# Inferring the step of a designed non-local pseudopotential from level shifts

## Problem

Hartree atomic units are used unless another unit is named. Radial functions are real, with $\int_0^\infty u^2\,dr=1$, and $T=-\tfrac12\,d^2/dr^2+l(l+1)/2r^2$.

In a channel $l$, let $\Delta V$ be the pseudopotential minus its local part $V_{\rm loc}$, and let $v$ be $V_{\rm loc}$ plus the screening of the configuration. With the reference screening, the reference orbital obeys $(T+v+\Delta V)\phi=\varepsilon_0\phi$. Adding a local function $\lambda A$ to $V_{\rm loc}$ and subtracting it from $\Delta V$ gives the Kleinman–Bylander Hamiltonian

$$H_\lambda=T+v+\lambda A+\frac{(\Delta V-\lambda A)|\phi\rangle\langle\phi|(\Delta V-\lambda A)}{D-\lambda\langle\phi|A|\phi\rangle},\qquad D=\langle\phi|\Delta V|\phi\rangle\neq0. \tag{1}$$

Ionisation changes $v$ but neither $\phi$ nor $\Delta V$. The screening is held fixed while $\lambda$ varies. For an eigenfunction $\psi$ of $H_0$, define $c=\langle\phi|\Delta V|\psi\rangle/D$.

**Model.** The valence orbitals of a model silicon atom are

$$u_l(r;\alpha)=N r^{l+1}e^{-\alpha r^2/2},\qquad N^2=\frac{2\alpha^\nu}{\Gamma(\nu)},\qquad \nu=l+\tfrac32 .$$

The reference configuration $3s^23p^2$ has $\phi=u_l(r;\alpha_0)$, with an assumed $\alpha_0=$ 0.30 bohr⁻². The ions have $\psi=u_l(r;\alpha)$, with the assumed exponents in the table. Both channels have $\Delta V=Ue^{-\beta r^2}$, with assumed values $U=$ 0.50 hartree and $\beta=$ 0.50 bohr⁻². The model gives each channel of each configuration its own local potential, $v=\tfrac12\alpha^2r^2-c\,\Delta V\phi/\psi$. All results below belong to this model.

**Data.** The function $A$ is a square step, equal to $A_0$ for $r<a$ and zero beyond. Its height and radius are unknown, except that $a\le$ 1.3 bohr. The table lists the slopes $y_k=d\varepsilon_k/d\lambda$ at $\lambda=0$ of three levels. They are made for this exercise and rounded, and each has an independent standard error $\sigma=$ 0.02 meV.

| $k$ | Configuration | Level | $\alpha$ (bohr⁻²) | $y_k$ (meV) |
|---|---|---|---|---|
| 1 | Si²⁺, $3s^13p^1$ | $3s$ | 0.40 | 3.74 |
| 2 | Si²⁺, $3s^13p^1$ | $3p$ | 0.40 | 2.28 |
| 3 | Si³⁺, $3s^1$ | $3s$ | 0.45 | 9.07 |

1. Show that the reference levels carry no information on $A$, and find the slope of any other level.
2. Express the slopes through $A_0$ and $a$.
3. Infer $A_0$ and $a$ from $y_1$ and $y_2$, and prove that the solution is unique.
4. Propagate the errors of the data.
5. Test the result against $y_3$. Could $y_3$ replace $y_2$?
6. At $\lambda=0$, level 1 lies 0.75 meV above its all-electron target, a value also made for this exercise and taken as free of error. Which step of the same radius removes this offset to first order?

## Solution

### 1. Invariance and first-order shift

When (1) acts on $\phi$, the bra of the projector produces the denominator, which cancels. With the reference screening,

$$H_\lambda\phi=(T+v+\lambda A)\phi+(\Delta V-\lambda A)\phi=\varepsilon_0\phi .$$

Thus $\phi$ and $\varepsilon_0$ are unchanged for every $A$ and $\lambda$ for which the denominator is non-zero. They cannot determine the step.

Differentiating (1) at $\lambda=0$ gives

$$H'=A-\frac{A|\phi\rangle\langle\phi|\Delta V+\Delta V|\phi\rangle\langle\phi|A}{D}+\frac{\langle\phi|A|\phi\rangle}{D^2}\,\Delta V|\phi\rangle\langle\phi|\Delta V .$$

For a normalised eigenfunction $\psi$ that is non-degenerate within its channel, the Hellmann–Feynman theorem yields

$$y=\langle\psi|A|\psi\rangle-2c\langle\phi|A|\psi\rangle+c^2\langle\phi|A|\phi\rangle=\langle\chi|A|\chi\rangle,\qquad \chi=\psi-c\phi. \tag{2}$$

Since $v$ does not appear in $H'$, equation (2) holds both for excited states of the reference configuration and for states of the ions.

### 2. The forward problem

Put $b=(\alpha-\alpha_0)/2$ and $\kappa=(\alpha_0+\beta)/(\alpha_0+\beta+b)$. Both ions have $0<b<\beta$, so $\kappa<1$. The Gaussian integrals give

$$D=U\left(\frac{\alpha_0}{\alpha_0+\beta}\right)^{\nu},\qquad c=\left(\frac{\alpha}{\alpha_0}\right)^{\nu/2}\kappa^\nu,\qquad v=\tfrac12\alpha^2r^2-U\kappa^\nu e^{-(\beta-b)r^2}.$$

The projector in $H_0$ turns $\psi$ into $c\,\Delta V\phi$, which cancels the second term of $v\psi$. The oscillator equation remains, so $H_0\psi=\nu\alpha\psi$.

The projector is positive semidefinite and $v\ge\tfrac12\alpha^2r^2-U$. By the min–max principle the second level of the channel lies at or above $(\nu+2)\alpha-U$. This exceeds $\nu\alpha$ because $U<2\alpha$, so $\psi$ is non-degenerate and (2) applies, with

$$\chi=N r^{l+1}e^{-\alpha_0r^2/2}\left(e^{-br^2}-\kappa^\nu\right). \tag{3}$$

Here $N$ is the normalisation constant of $\psi$. For the square step,

$$y_k=A_0F_k(a),\qquad F(a)=\int_0^a\chi^2dr=\frac{\alpha^\nu}{\Gamma(\nu)}\left[G(\alpha)-2\kappa^\nu G(\alpha_0+b)+\kappa^{2\nu}G(\alpha_0)\right], \tag{4}$$

where $G(p)=\gamma(\nu,pa^2)/p^\nu$ and $\gamma$ is the lower incomplete gamma function. The sensitivity of a slope to the radius is

$$n_k=\frac{d\ln F_k}{d\ln a}=\frac{a\,\chi_k(a)^2}{F_k(a)} .$$

### 3. Inversion

The height cancels in the ratio of two slopes, so the radius solves $F_2(a)/F_1(a)=y_2/y_1=$ 0.610.

By (3), $\chi_1$ has its node at $r_s=[(3/2b)\ln(1/\kappa)]^{1/2}=$ 1.35 bohr, beyond the largest allowed radius. Levels 1 and 2 share $\alpha$, $b$ and $\kappa$, so

$$\frac{\chi_2}{\chi_1}=\sqrt{\frac{2\alpha}{3}}\;r\left[1+\frac{\kappa^{3/2}-\kappa^{5/2}}{e^{-br^2}-\kappa^{3/2}}\right].$$

For $r<r_s$ both $r$ and the bracket are positive and increasing. Hence $g=\chi_2^2/\chi_1^2$ increases, and

$$F_2(a)=\int_0^a g\,\chi_1^2\,dr<g(a)F_1(a).$$

This inequality is equivalent to $n_2>n_1$. The ratio $F_2/F_1$ therefore rises strictly over the allowed range, and there is at most one root.

Solving numerically gives $a=$ 1.097 bohr, and then $A_0=y_1/F_1(a)=$ 6.03 eV. At this radius:

| $k$ | $c$ | $F_k$ | $n_k$ |
|---|---|---|---|
| 1 | 1.133 | 6.21 × 10⁻⁴ | 0.688 |
| 2 | 1.231 | 3.78 × 10⁻⁴ | 3.015 |
| 3 | 1.185 | 0.00151 | 0.647 |

At $\lambda=1$ the denominator in (1) is 0.0856 hartree for $s$ and 0.0390 hartree for $p$. It grows as $\lambda$ decreases, so the invariance of part 1 holds for all $\lambda\le1$.

### 4. Propagation of errors

The model parameters are taken as free of error, and (4) is linearised in the relative errors $e_k=\delta y_k/y_k$:

$$e_k=\frac{\delta A_0}{A_0}+n_k\frac{\delta a}{a}. \tag{5}$$

The equations for $k=1,2$ have the solution

$$\frac{\delta a}{a}=\frac{e_2-e_1}{n_2-n_1},\qquad \frac{\delta A_0}{A_0}=\frac{n_2e_1-n_1e_2}{n_2-n_1}.$$

The $e_k$ are independent, with standard deviations $\eta_k=\sigma/y_k$. Therefore

$$\frac{\sigma_a}{a}=\frac{\sqrt{\eta_1^2+\eta_2^2}}{|n_2-n_1|},\qquad \frac{\sigma_A}{A_0}=\frac{\sqrt{n_2^2\eta_1^2+n_1^2\eta_2^2}}{|n_2-n_1|}. \tag{6}$$

Averaging the product of the two relative errors gives the correlation coefficient

$$C=-\frac{n_2\eta_1^2+n_1\eta_2^2}{\sqrt{(\eta_1^2+\eta_2^2)(n_2^2\eta_1^2+n_1^2\eta_2^2)}} .$$

**Result:** $a=$ (1.097 ± 0.005) bohr and $A_0=$ (6.03 ± 0.04) eV, with $C=$ -0.79. The negative sign means that an overestimated radius tends to accompany an underestimated height.

### 5. The third level

Equation (4) predicts $\hat y_3=A_0F_3(a)=$ 9.09 meV. Inserting the errors of $a$ and $A_0$ into (5) gives

$$\frac{\delta\hat y_3}{\hat y_3}=\frac{(n_2-n_3)e_1+(n_3-n_1)e_2}{n_2-n_1},$$

and thus a standard error of 0.049 meV. The residual $y_3-\hat y_3$ is -0.020 meV. Its own standard error, with $\sigma$ added in quadrature, is 0.053 meV. The third slope agrees with the inferred step within one standard error.

As a replacement for $y_2$ it is poor. For small $b$ the bracket in (3) is

$$e^{-br^2}-\kappa^\nu=b\left[\frac{\nu}{\alpha_0+\beta}-r^2\right]+O(b^2).$$

To leading order in $b$, all ions therefore have the same shape of $\chi$ in a given channel, and the same $n$. The full formulas give $n_1-n_3=$ 0.041, against $n_2-n_1=$ 2.33. With index 3 in place of 2, equation (6) gives a linearised radius error of 14 %, which is 32 times that of the $s$–$p$ pair.

The radius $a$ is varied in the figure, which shows the height $A_0=y_k/F_k(a)$ that each level requires, with the slopes $y_k$ and the model parameters held fixed. The $3p$ curve falls more steeply and crosses that of level 1 at $a=$ 1.097 bohr and $A_0=$ 6.03 eV. The two $3s$ curves nearly coincide over the whole range, so $y_3$ checks $y_1$ but hardly constrains the radius.

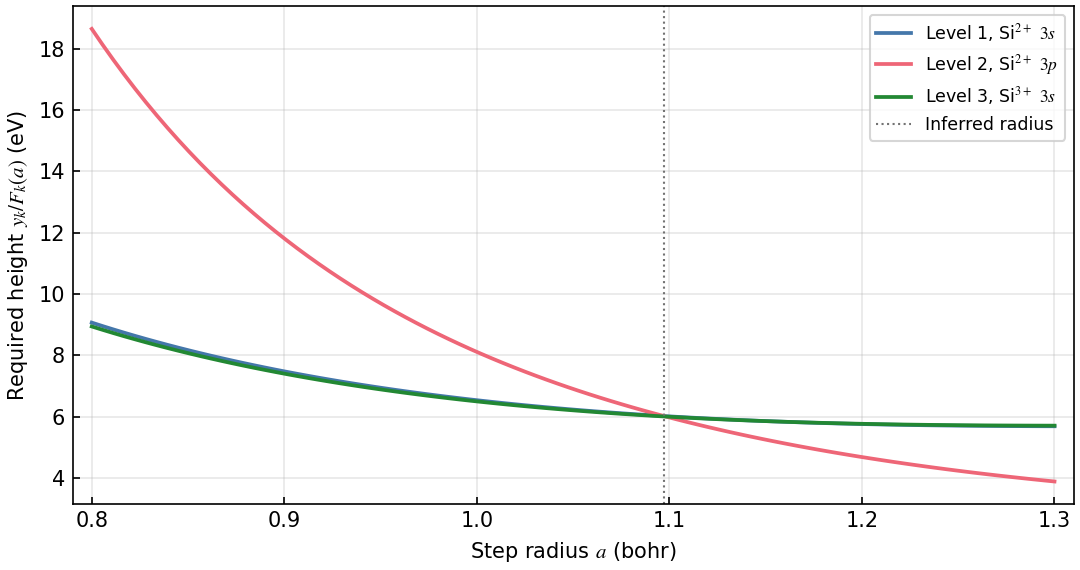

### 6. Tuning

Call the offset $E$. It vanishes to first order when $E+\lambda y_1=0$, that is, at $\lambda=$ −0.201. The required height is

$$\lambda A_0=-\frac{E}{F_1(a)} .$$

It depends on the slopes through $a$ alone, so its relative error is $n_1\sigma_a/a$. The height is (-1.209 ± 0.004) eV.

To first order, this step moves level 2 by −0.46 meV and level 3 by −1.8 meV, while the reference levels stay fixed. Since every $F_k$ is positive, all three levels move in the same direction. A single square step therefore cannot remove offsets of opposite sign at first order.